Dear colleague,

Yield limits the stress difference in a heated via, but not its radial pressure. A model with two amplitudes shows this in closed form.

**Premises.** Take an infinitely long cylindrical via of radius $a$, bonded to an infinite elastic matrix of shear modulus $G_m$. The fill has bulk modulus $K_f$ and shear modulus $G_f$. It is perfectly plastic, with von Mises yield stress $\sigma_y$ and associated flow. Both solids are isotropic, with temperature-independent properties. Strains are small and measured from the freely expanded matrix, the total axial strain is zero, and tension is positive. Uniform, monotonic heating by $\Delta T$ from a stress-free state gives the misfit $e=(\alpha_f-\alpha_m)\Delta T>0$, where $\alpha_f$ and $\alpha_m$ are the linear expansion coefficients.

**The model.** The first amplitude, $x$, sets the radial displacement: $u=xr$ inside and $u=xa^2/r$ outside. The second, $\gamma$, sets the fill's volume-preserving plastic strain, $\gamma\,(\tfrac12,\tfrac12,-1)$ along $(r,\theta,z)$. The outer field has no dilatation, so there

$$\sigma_r=-\sigma_\theta=-p\,\frac{a^2}{r^2},\qquad p=2G_mx .$$

The elastic energy per unit via volume adds fill compression, fill shear and matrix shear:

$$W=\frac{K_f}{2}(2x-3e)^2+\frac{2G_f}{3}\left(x-\frac{3\gamma}{2}\right)^2+2G_mx^2 .$$

The force driving $\gamma$ is the fill's stress difference,

$$q=-\frac{\partial W}{\partial\gamma}=\sigma_r-\sigma_z=G_f\left(\frac{p}{G_m}-3\gamma\right),$$

and yield requires $|q|\le\sigma_y$. Setting $\partial W/\partial x=0$ gives

$$Cp=3e-\frac{q}{3K_f},\qquad C=\frac1{G_m}+\frac1{K_f}.\tag{1}$$

**Solution.** Before yield, $\gamma=0$ and $q=G_fp/G_m$, so

$$p_{\rm el}=\frac{3e}{C+G_f/(3K_fG_m)} .$$

Yield begins at $p_y=\sigma_yG_m/G_f$, that is, at $e_y=[Cp_y+\sigma_y/(3K_f)]/3$. Beyond it $q=\sigma_y$, and

$$\boxed{p=\frac{3e-\sigma_y/(3K_f)}{1/G_m+1/K_f}},\qquad \gamma=\frac{p-p_y}{3G_m}.\tag{2}$$

Since $\gamma$ grows with $e$, the fill stays at yield during further heating.

**Comparison with the continuum.** The general problem demands equilibrium, continuity at the wall and the flow rule. The uniform fill stress and the outer field both satisfy $d\sigma_r/dr+(\sigma_r-\sigma_\theta)/r=0$, and $u$ is continuous. The fill's radial stress obeys $\partial W/\partial x=2(\sigma_r+p)$, so stationarity makes the traction continuous. Its stress deviator, $q\,(\tfrac13,\tfrac13,-\tfrac23)$, has von Mises stress $|q|$ and is parallel to the plastic strain increment. Equation (2) therefore solves the continuum problem exactly under these premises.

Equation (1) is a volume balance: the free dilatation $3e$ is shared between widening the hole, $p/G_m$, and compressing the fill, $(p+q/3)/K_f$. Plastic flow removes no volume, so the pressure keeps rising with slope $dp/de=3/C$, independent of $\sigma_y$. This slope exceeds the elastic one, because $q$ has stopped growing.

**Aluminium in silicon.** I use compiled cubic elastic constants (aluminium: Blaschke; silicon: Oses 2018) and define the isotropic model by $K=(C_{11}+2C_{12})/3$ and the Voigt average $G=(C_{11}-C_{12}+3C_{44})/5$. This gives $K_f$ = 75.9 GPa, $G_f$ = 26.3 GPa and $G_m$ = 68.0 GPa. The compiled expansion coefficients (Kaye and Laby) are 23.1 and 2.6 ppm/K, respectively. For a soft fill I assume $\sigma_y$ = 50 MPa, so the following results are the model's.

Heating by 250 K gives $e$ = 0.00513.

| State | $\Delta T$ (K) | $q$ (MPa) | $p$ (MPa) |
|---|---|---|---|
| Onset of yield | 62.3 | 50 | 130 |
| Plastic via | 250 | 50 | 544 |
| Yield suppressed | 250 | 201 | 520 |

Past yield the pressure rises by 2.21 MPa per kelvin. At the final temperature the plastic strain amplitude is $\gamma$ = 0.00203, and the silicon at your via wall carries a hoop tension equal to $p$, 10.9 times the fill's yield stress.

Does yield relieve the pressure at any stage of the heating? The plot follows $p$ and $q$ against $\Delta T$ for aluminium in silicon, with $\sigma_y$ = 50 MPa and with yield suppressed. Beyond the onset at 62.3 K, $q$ stays at $\sigma_y$, while $p$ climbs slightly faster than it would in an elastic fill, reaching 544 MPa rather than 520 MPa at $\Delta T$ = 250 K.

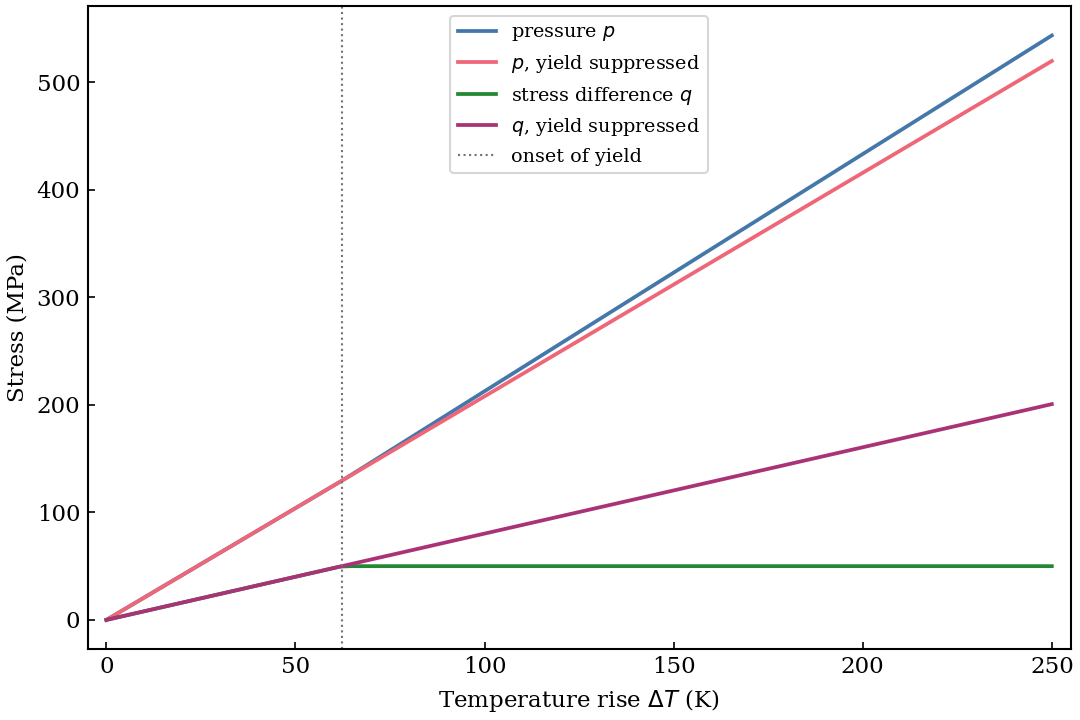

